**Question.** I have retention data for a SONOS (silicon–oxide–nitride–oxide–silicon) memory cell, measured between 150 °C and 300 °C, and I need its lifetime at a lower use temperature. One colleague draws an Arrhenius line. Another uses the "T-model", $t_R=t_0\,e^{-T/T_0}$. How far apart are the two extrapolations, and what does the T-model imply for the activation energy? If several charge-loss mechanisms act in parallel, which way does the apparent activation energy move on cooling?

**Answer.** If the T-model holds, its apparent activation energy is $k_BT^2/T_0$. An Arrhenius line tangent to it at $T_b$ overestimates the lifetime at $T_u$ by the factor
$$\frac{t_{\rm Arr}(T_u)}{t_R(T_u)}=\exp\!\left[\frac{(T_b-T_u)^2}{T_0T_u}\right].$$
For parallel mechanisms that share the same dependence on the remaining charge and have temperature-independent prefactors and energies, the apparent activation energy is the rate-weighted mean of the individual energies, and it falls on cooling if those energies differ. The derivation below also covers a line fitted to several bake temperatures.

## Premises and conventions

1. $T$ is absolute temperature, and $\beta=1/(k_BT)$. Cooling therefore means increasing $\beta$.
2. The retention lifetime $t_R(T)$ is the time in which the stored charge falls from a fixed initial value $Q_0$ to a fixed failure value $Q_c$. Each bake is isothermal.
3. The T-model is $t_R=t_0e^{-T/T_0}$, with positive constants $t_0$ and $T_0$. It is taken to hold at the bake temperatures and at the use temperature.
4. The apparent activation energy is the local slope of an Arrhenius plot,
$$E_A(T)=\frac{d\ln t_R}{d\beta}.$$
Here and below, the logarithm of a time means the logarithm of its ratio to a fixed unit of time. That unit drops out of slopes and differences.

## Step 1: the apparent activation energy of the T-model

Since $T=1/(k_B\beta)$, the T-model reads
$$\ln t_R=\ln t_0-\frac{1}{k_BT_0\,\beta}.$$
Differentiating with respect to $\beta$ gives
$$E_A=\frac{1}{k_BT_0\,\beta^2}=\frac{k_BT^2}{T_0}.$$
The T-model thus has no single activation energy. Its apparent value is proportional to $T^2$ and decreases on cooling.

## Step 2: the tangent Arrhenius line

Let the Arrhenius line match both the lifetime and the slope at $T_b$. With $E_A(T_b)/k_B=T_b^2/T_0$, its value at $T_u$ is
$$\ln t_{\rm Arr}(T_u)=\ln t_R(T_b)+\frac{T_b^2}{T_0}\left(\frac1{T_u}-\frac1{T_b}\right)
=\ln t_R(T_b)+\frac{T_b(T_b-T_u)}{T_0T_u}.$$
The T-model itself gives
$$\ln t_R(T_u)=\ln t_R(T_b)+\frac{T_b-T_u}{T_0}.$$
Subtracting the second expression from the first,
$$\ln\frac{t_{\rm Arr}(T_u)}{t_R(T_u)}=\frac{T_b-T_u}{T_0}\left(\frac{T_b}{T_u}-1\right)=\frac{(T_b-T_u)^2}{T_0T_u}.$$
The right side is positive for every $T_u\neq T_b$, so the tangent line overestimates the lifetime on either side of $T_b$.

## Step 3: an Arrhenius line through a range of bakes

Data from a range of temperatures define a fitted line rather than a tangent. Write any Arrhenius line as
$$\ln\frac{t_{\rm fit}}{t_0}=a+\frac bT .$$
Its logarithmic error relative to the T-model is
$$D(T)=\ln\frac{t_{\rm fit}}{t_R}=a+\frac bT+\frac T{T_0}=\frac{T^2+aT_0T+bT_0}{T_0T}.$$
The numerator is a quadratic in $T$ with leading coefficient 1. If the line meets the T-model curve at $T_a$ and $T_c$, these are the two roots, and
$$\boxed{D(T_u)=\frac{(T_a-T_u)(T_c-T_u)}{T_0T_u}},\qquad b=\frac{T_aT_c}{T_0}.$$
The second relation follows from the product of the roots. It gives the fitted activation energy, $E_{\rm fit}=k_Bb=k_BT_aT_c/T_0$. When the two crossings merge at $T_b$, the result of Step 2 returns.

**Where does a least-squares line cross?** Take $n\ge3$ distinct bake temperatures $T_i$ with lifetimes given by the T-model. Fit $\ln t_R$ against $1/T$ with equal weights. Setting the derivatives of $\sum_iD(T_i)^2$ with respect to $a$ and $b$ to zero gives
$$\sum_iD(T_i)=0,\qquad \sum_i\frac{D(T_i)}{T_i}=0.$$

- The $D(T_i)$ cannot all vanish, because a quadratic has at most two roots.
- They cannot all have one sign (zeros permitted), because their sum vanishes.
- Suppose that, in order of temperature, they changed sign just once. Choose $T_*$ between the two groups of opposite sign. Then every nonzero term of $\sum_iD(T_i)\,(1/T_i-1/T_*)$ would have the same sign. That contradicts the two conditions, which make this sum zero.

So there are at least two sign changes. As $D$ is continuous and has at most two roots, both $T_a$ and $T_c$ lie inside the bake range. For a use temperature below that range, both factors in the boxed numerator are positive: the least-squares line overestimates the lifetime.

**How large is the misfit between the crossings?** Expanding the product gives
$$D(T)=\frac1{T_0}\left(T+\frac{T_aT_c}{T}-T_a-T_c\right).$$
Its derivative vanishes at $T=\sqrt{T_aT_c}$, and its second derivative, $2T_aT_c/(T_0T^3)$, is positive. The minimum is therefore
$$D_{\min}=-\frac{\left(\sqrt{T_c}-\sqrt{T_a}\right)^2}{T_0}.$$
This is the largest underestimate made by the line, and it lies between the crossings.

## Step 4: parallel mechanisms

Let the charge obey
$$\frac{dQ}{dt}=-R(T)\,f(Q),\qquad R(T)=\sum_iA_ie^{-\beta E_i},$$
with $f(Q)>0$ between $Q_c$ and $Q_0$. The prefactors $A_i>0$ and energies $E_i$ are independent of temperature. All mechanisms share the same dependence $f$ on the remaining charge, so the total rate factors into $R(T)\,f(Q)$. Separating variables,
$$t_R=\frac{C}{R(T)},\qquad C=\int_{Q_c}^{Q_0}\frac{dQ}{f(Q)}.$$
The constant $C$ does not depend on temperature. With $r_i=A_ie^{-\beta E_i}$, it follows that
$$E_A=-\frac{d\ln R}{d\beta}=\frac{\sum_iE_ir_i}{\sum_ir_i}=\langle E\rangle .$$
This is the rate-weighted mean. Differentiating once more with the quotient rule,
$$\frac{dE_A}{d\beta}=-\frac{\sum_iE_i^2r_i}{\sum_ir_i}+\left(\frac{\sum_iE_ir_i}{\sum_ir_i}\right)^2=-\left(\langle E^2\rangle-\langle E\rangle^2\right)=-\operatorname{Var}(E).$$
A variance is nonnegative, and it is positive if at least two energies differ. Cooling raises $\beta$ and therefore lowers $E_A$: the weight moves towards the mechanisms with smaller energies.

The same variance controls the extrapolation error. Taylor's theorem with integral remainder, applied to $\ln t_R$ about $\beta_b$, gives
$$\ln\frac{t_{\rm Arr}(T_u)}{t_R(T_u)}=\int_{\beta_b}^{\beta_u}(\beta_u-\beta)\operatorname{Var}(E)\,d\beta .$$
For cooling, $\beta_u>\beta_b$ and the integrand is nonnegative. A tangent Arrhenius line thus overestimates the lifetime for any such set of mechanisms with at least two different energies.

## Step 5: the T-model as a set of parallel mechanisms

The two descriptions are compatible. Put $\alpha=1/(k_BT_0)$, so that $T/T_0=\alpha/\beta$. The T-model rate is then
$$R(T)=\frac C{t_0}e^{\alpha/\beta}=\frac C{t_0}\left[1+\sum_{n=1}^{\infty}\frac{\alpha^n}{n!\,\beta^n}\right].$$
For each $n\ge1$,
$$\frac1{\beta^n}=\int_0^\infty\frac{E^{n-1}}{(n-1)!}\,e^{-\beta E}\,dE .$$
All terms are positive, so the sum and the integral may be interchanged:
$$R(T)=\frac C{t_0}\left[1+\int_0^\infty g(E)\,e^{-\beta E}dE\right],$$
$$g(E)=\sum_{n=1}^{\infty}\frac{\alpha^nE^{n-1}}{n!\,(n-1)!}=\sqrt{\frac{\alpha}{E}}\;I_1\!\left(2\sqrt{\alpha E}\right),$$
where $I_1$ is the modified Bessel function. The density $g$ is positive. The T-model is therefore mathematically equivalent to one temperature-independent loss path plus a continuous spectrum of Arrhenius paths.

The integral converges for every $\beta>0$, so it may be differentiated under the integral sign, and Step 4 applies with sums replaced by integrals. From Step 1,
$$\operatorname{Var}(E)=-\frac{dE_A}{d\beta}=\frac{2}{k_BT_0\,\beta^3}.$$
Inserting this in the error integral gives
$$\frac{2}{k_BT_0}\int_{\beta_b}^{\beta_u}\frac{\beta_u-\beta}{\beta^3}\,d\beta=\frac{(\beta_u-\beta_b)^2}{k_BT_0\,\beta_u\beta_b^2}=\frac{(T_b-T_u)^2}{T_0T_u}.$$
This recovers Step 2 from the spread of activation energies.

## Numerical illustration: a model SONOS cell

Take bakes at 150, 200, 250 and 300 °C and a chosen use temperature of 85 °C. Absolute temperatures follow by adding 273.15 K. The cell is a model with an assumed $T_0$ of 20 K and an assumed lifetime of 3600 s at 300 °C. These two values fix $t_0$, and the T-model then supplies noise-free lifetimes at all temperatures.

With $x_i=1/T_i$ and $y_i=\ln(t_R(T_i)/t_0)=-T_i/T_0$, the least-squares conditions give
$$b=\frac{\sum_i(x_i-\bar x)y_i}{\sum_i(x_i-\bar x)^2},\qquad a=\bar y-b\bar x,$$
where bars denote means over the four bakes. The fitted activation energy is 1.04 eV. The roots of $T^2+aT_0T+bT_0=0$ put the crossings at 438.3 K and 550.0 K.

| Bake (°C) | T-model lifetime (h) | Arrhenius fit (h) | $D=\ln(t_{\rm fit}/t_R)$ |
|---:|---:|---:|---:|
| 150 | 1810 | 2270 | 0.227 |
| 200 | 148 | 112 | −0.283 |
| 250 | 12.2 | 9.80 | −0.217 |
| 300 | 1.00 | 1.31 | 0.273 |

The errors are positive at both ends and negative in the middle, with the two sign changes required by Step 3. Between the crossings, the line underestimates the lifetime by at most a factor of 1.37.

At the use temperature, the boxed formula gives
$$D(T_u)=\frac{(T_a-T_u)(T_c-T_u)}{T_0T_u},$$
with the value 2.15. The Arrhenius line therefore overestimates the lifetime by a factor of 8.55. In years of 365 days:

- **T-model:** 5.32 years.
- **Arrhenius fit:** 45.5 years.

For comparison, a tangent at 150 °C would overestimate by a factor of 1.80, and a tangent at 300 °C by a factor of 635. The difference comes from the apparent activation energy $k_BT^2/T_0$, which falls from 1.42 eV at 300 °C to 0.771 eV at 150 °C and 0.553 eV at 85 °C.

Against a chosen requirement of 10 years, this model cell fails, while the Arrhenius line fitted to its own bake data predicts that it passes.

The straight Arrhenius line stays close to the T-model curve across the bakes but rises above it towards the use temperature, where the required lifetime lies between the two. Plotted are the lifetimes on a logarithmic scale against $1/T$, for $T_0$ = 20 K and a lifetime of 3600 s at 300 °C.

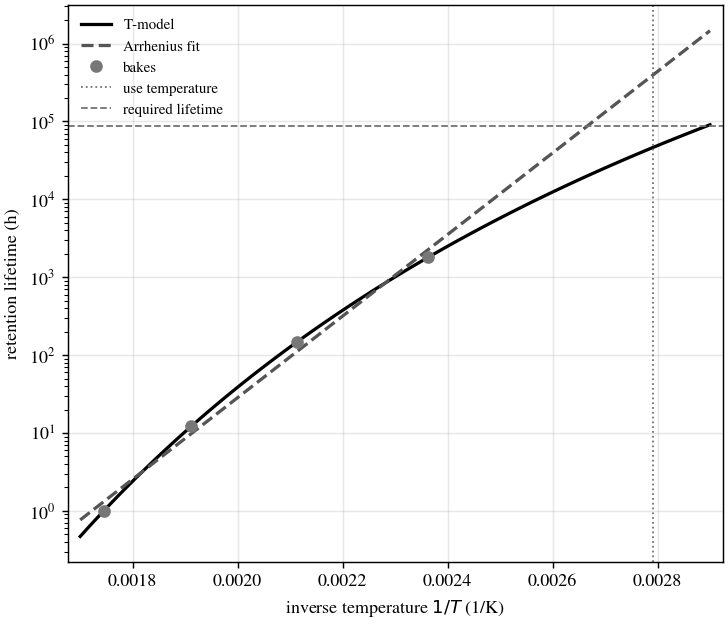

